Outer fringe capacitance of a gate sidewall over a perpendicular source plane

Student: I want the capacitance between the side of a gate and the top of the source beside it. The two surfaces are perpendicular, so I can't insert one plate distance. Where do I start?

Lecturer: With the geometry. Take a cross-section that is the same all along the device width, and count charge and capacitance per unit width. Let the source surface be the line y = 0, x ≥ 0. Let the gate sidewall be the strip x = 0, t_ox ≤ y ≤ t_ox + t_g. The gate is thus raised by t_ox, and its sidewall has height t_g. The point O = (0, 0) is where the sidewall, extended downwards, meets the source plane.

Student: And the materials?

Lecturer: Gate and source are ideal conductors, the gate at potential V and the source at 0. The dielectric that raises the gate ends flush with the sidewall, so it lies at x < 0. The spacer region x > 0, y > 0 has a uniform absolute permittivity ε and no free charge. We count one sidewall facing one source.

Student: You haven't said anything about the field yet.

Lecturer: That is the model's premise: the field lines that leave the sidewall are circular arcs, and they run through the spacer to the source plane.

Student: Circular around which point? The gate doesn't touch the source, so why not centre the arcs on the lower edge of the gate?

Lecturer: The conductors decide that. The tangential electric field vanishes at an ideal conductor, so each arc must meet both surfaces at right angles. A circle crosses a straight line at right angles when the line passes through its centre, and not otherwise. The centre therefore lies on the line x = 0 and on the line y = 0, which makes it O.

Student: So an arc that starts at height y on the sidewall has radius r = y and lands on the source at x = y.

Lecturer: Yes. It spans a quarter circle, so its length is πr/2. The radii run from t_ox to t_ox + t_g, and the arcs fill a quarter of an annulus. Its two curved edges are field lines themselves, so no flux crosses them.

Student: I could now divide V by the arc length and call that the field. But that assumes the field strength is constant along an arc. Why should it be?

Lecturer: Let us derive it. Use polar coordinates around O, with θ = 0 on the source and θ = π/2 on the sidewall. The field is tangent to the circles, so its radial component vanishes:

E_r = −∂φ/∂r = 0.

Hence the potential φ depends on θ alone. Without free charge and with uniform ε, it obeys Laplace's equation, which reduces to

(1/r²) d²φ/dθ² = 0.

Therefore φ = A + Bθ. The source condition φ(0) = 0 gives A = 0, and the gate condition φ(π/2) = V gives B = (2/π)V. So

φ = (2/π)Vθ,
E_θ = −(1/r) dφ/dθ = −(2/π)V/r.

The magnitude (2/π)V/r doesn't contain θ. It is constant along each arc and equals V divided by the arc length πr/2.

Student: The minus sign worries me. A positive gate should carry positive charge.

Lecturer: Check the direction. The unit vector of increasing θ is (−sin θ, cos θ). At the sidewall, θ = π/2, it is (−1, 0), which points into the gate. The negative E_θ therefore means a field pointing out of the gate:

E_x = +(2/π)V/y at x = 0.

Gauss's law at a conductor gives the surface charge density as ε times the outward normal field:

σ_gate(y) = 2εV/(πy).

Student: Then I add up the charge over the sidewall. Does the integral start at y = 0?

Lecturer: It starts where the metal starts, at y = t_ox. The charge per unit width is

Q = ∫ σ_gate dy, from t_ox to t_ox + t_g
  = (2εV/π) [ln(t_ox + t_g) − ln t_ox]
  = (2εV/π) ln(1 + t_g/t_ox).

Dividing by V gives the outer fringe capacitance per unit width:

C_of = (2ε/π) ln(1 + t_g/t_ox).

Student: I'd like to see that the source agrees. If its charge differs in magnitude, something has leaked.

Lecturer: At θ = 0 the unit vector of increasing θ is (0, 1), which is the outward normal of the source. The density there is

σ_source(x) = −2εV/(πx).

The arcs land between x = t_ox and x = t_ox + t_g. The integral over that strip is −(2εV/π) ln(1 + t_g/t_ox) = −Q, so the charges balance.

Student: Can the energy confirm the factor 2/π independently of the surface charge?

Lecturer: Yes. The energy per unit width is the integral of εE²/2 over the quarter annulus, with area element r dr dθ:

U = ∫∫ (ε/2) [(2/π)V/r]² r dr dθ
  = (ε/2) (4/π²)V² (π/2) ln(1 + t_g/t_ox)
  = (εV²/π) ln(1 + t_g/t_ox).

This equals C_of V²/2 with the same C_of.

Student: Now a limit I can picture. Suppose the sidewall is a very short strip.

Lecturer: For t_g/t_ox → 0 the logarithm tends to t_g/t_ox, so

C_of → ε t_g/(π t_ox/2).

That is a parallel-plate capacitor with plate height t_g and plate distance π t_ox/2, the length of the innermost arc. In the opposite direction, t_ox → 0 at fixed t_g makes the logarithm diverge, because the innermost arcs shrink to zero length while the voltage across them stays V.

How tall may the sidewall be before the parallel-plate limit fails? The plot shows C_of/ε against t_g/t_ox for the full formula and for the short-strip limit; in these ratios the curves hold for any ε and t_ox. They leave the origin together, but the limit soon runs too high, and at t_g = t_ox it is already 1.44 times the full result.

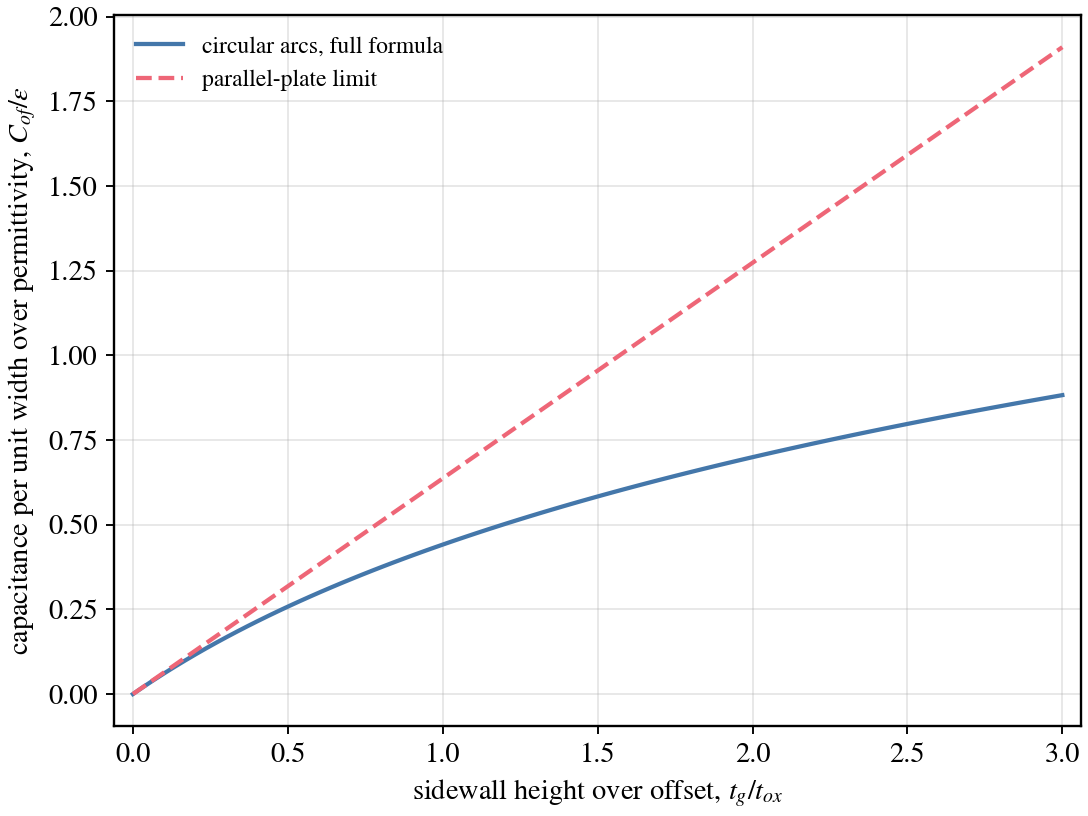

Student: My main objection remains. You imposed the arcs. If I drop that premise and let the field spread beyond the annulus, what is your formula worth?

Lecturer: It becomes a lower bound. Suppose gate and source are the only conductors and carry opposite charges. Let all dielectrics be linear with positive permittivity, with no other free charge, and keep ε uniform in the quarter annulus. Call the total capacitance per unit width C_tot, including flux from every gate surface. The total field energy is then C_tot V²/2.

Student: But I no longer know φ inside the annulus.

Lecturer: You know its end values on every arc: 0 at the source and V at the gate. So the integral of ∂φ/∂θ over θ from 0 to π/2 is V. Now expand a square that can't be negative:

0 ≤ ∫ [∂φ/∂θ − (2/π)V]² dθ
  = ∫ (∂φ/∂θ)² dθ − (4/π)V² + (4/π²)V² (π/2)
  = ∫ (∂φ/∂θ)² dθ − (2/π)V².

Thus ∫ (∂φ/∂θ)² dθ ≥ (2/π)V² on each arc.

Student: And the radial field, which may now be present?

Lecturer: It adds a non-negative energy, and so does the region outside the annulus. Dropping both leaves

C_tot V²/2 ≥ (ε/2) ∫ (1/r) [∫ (∂φ/∂θ)² dθ] dr
           ≥ (ε/2) (2/π)V² ∫ dr/r
           = C_of V²/2,

with r running from t_ox to t_ox + t_g. Hence C_tot ≥ C_of. With the arc premise, C_of is the capacitance of the annular region; without it, C_of bounds the total from below.

Student: Which part of the sidewall contributes most? The density falls as 1/y, so I expect the bottom.

Lecturer: Find the height y_h, measured from the source plane, below which half of the sidewall charge sits. It satisfies

ln(y_h/t_ox) = (1/2) ln[(t_ox + t_g)/t_ox],

so y_h = √[t_ox(t_ox + t_g)]. This is the geometric mean of the heights of the two sidewall edges. It lies below their arithmetic mean, so the lower half of the sidewall carries more than half of the charge.

Student: Put in numbers for an air-spacer gate with a dielectric offset of 1 nm.

Lecturer: Take a model gate with an assumed sidewall height t_g = 30 nm and an assumed relative permittivity of 1 for the air, so ε = 1 × ε₀. The offset gives t_ox = 1 nm. Then

1 + t_g/t_ox = 31,
ln(1 + t_g/t_ox) = 3.43,
C_of = (2ε/π) ln(1 + t_g/t_ox) = 1.94 × 10⁻¹¹ F/m.

Half of the sidewall charge lies below y_h = 5.57 nm, which is within 4.57 nm of the gate's lower edge.